A Lanczos recursion turns a spectrum into a chain of couplings $b_1, b_2, b_3, \dots$ Only finitely many are computed. The rest are replaced by two constants, one for odd and one for even positions, taken as averages over a late window. The model spectrum here is a continuum on both sides of zero, $\pm[a, W]$, plus an optional level at exactly zero that carries a fraction $w_0$ of the total weight. The curves follow from a closed formula for this model.

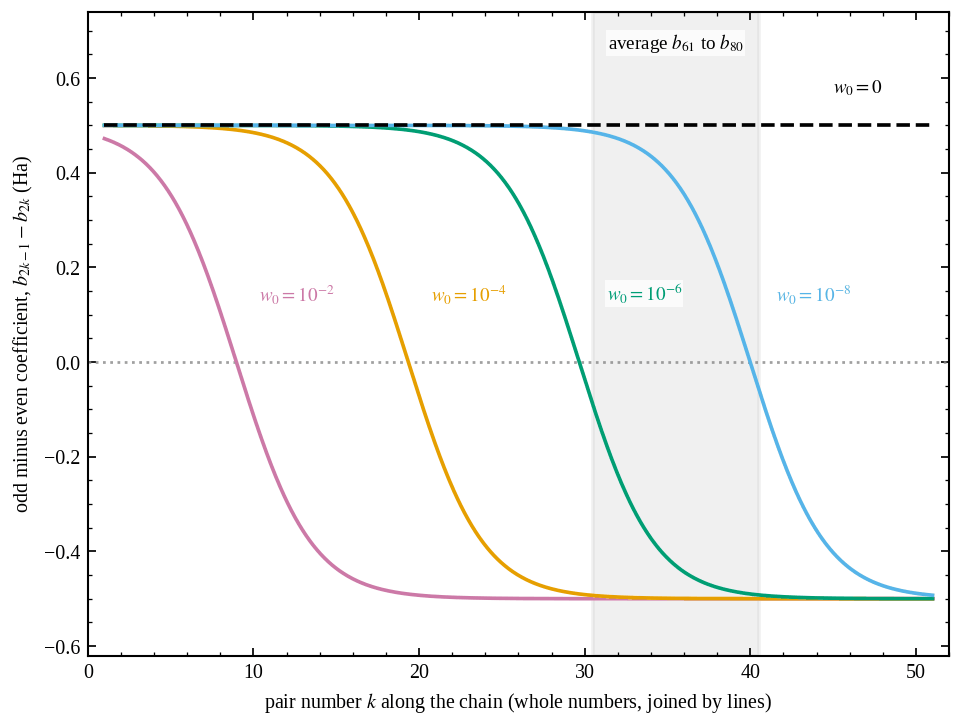

**Given.** Far along the chain, the odd and even couplings settle to two limits whose difference has magnitude $a$ and whose sum is $W$. The level at zero has a vector $u$ that lives on odd sites only, with $u_1=1$ and

$$u_{2k+1}=-\frac{b_{2k-1}}{b_{2k}}\,u_{2k-1},\qquad w_0=\frac{1}{\sum u^2}.$$

**Find**

(a) the two limiting couplings and $W$, using only the figure;
(b) what the shaded averaging window reports for each nonzero $w_0$;
(c) what it would report for $w_0=10^{-10}$, and where the window should start instead.

**Solution**

**(a)** On the upper plateau the odd coupling is the larger, so each pair multiplies $u^2$ by $r=(b_\text{large}/b_\text{small})^2$. The growth must continue until $\sum u^2$ can reach $1/w_0$. Then the order reverses, $u$ decays, and the sum stays finite. Making $w_0$ a hundred times smaller therefore delays the reversal by $\Delta k$ pairs, where $r^{\Delta k}=100$, or

$$\frac{b_\text{large}}{b_\text{small}}=10^{1/\Delta k}.$$

Read where the pink and the light blue curves cross the dotted line. Three factors of 100 lie between them, so a third of their separation is $\Delta k\approx10.3$. The ratio is $10^{1/10.3}\approx1.25$.

The height of the dashed line is $b_\text{large}-b_\text{small}=0.25\,b_\text{small}$. Dividing that height by 0.25 gives $b_\text{small}\approx2.0$ Ha, hence $b_\text{large}\approx2.5$ Ha and $W\approx4.5$ Ha. The graph shows only differences of couplings, yet the spacing of the curves supplies their ratio, and so both values.

**(b)** The window covers pairs 31 to 40. Follow each curve through the grey band:

- **Pink and orange** have essentially reached the lower plateau. Both the order and the edge $a$ come out right.
- **Teal** is negative throughout but still falling. The order is right; the edge comes out too small.
- **Light blue** spends almost the whole window above zero. With readings of about 0.48 at the start, 0.38 in the middle and 0 at the end, Simpson's rule gives
$$\frac{0.48+4(0.38)+0}{6}\approx0.33\ \text{Ha}.$$
The order is wrong, and the edge is too low as well.

In the last two cases the slope inside the band gives a warning: the average is being taken during a changeover.

**(c)** Another factor of 100 moves the light blue curve right by 10.3 pairs without noticeably changing its shape. What would then lie in the grey band is the stretch that light blue now shows between pairs 21 and 30. It is almost flat, close to the dashed line. The window would report nearly the correct edge, with little drift, and the wrong order. A steady average is thus no proof that the limits have been reached.

To place a better window, note that light blue comes within about 0.01 Ha of the lower plateau only at the right end of its curve, near pair 51. The new curve gets there near pair 61, so averaging should start around $b_{121}$.

**What the settings do.** The weight $w_0$ sets *when* the order reverses, and only logarithmically: each factor of 100 costs about 21 more couplings, since a pair contains two. The ratio of the limits sets *how fast* the recursion can notice the level. Halve the gap at fixed $W$, and the limits become 2.375 and 2.125 Ha. Then

$$\Delta k=\frac{1}{\log_{10}(2.375/2.125)}\approx20.7,$$

twice the delay for the same hundredfold change in weight.

If theory excludes a level at zero, as it does for the linear response of a stable ground state with a gap, the dashed line is the relevant case, and the larger limit can be assigned to the odd couplings in advance.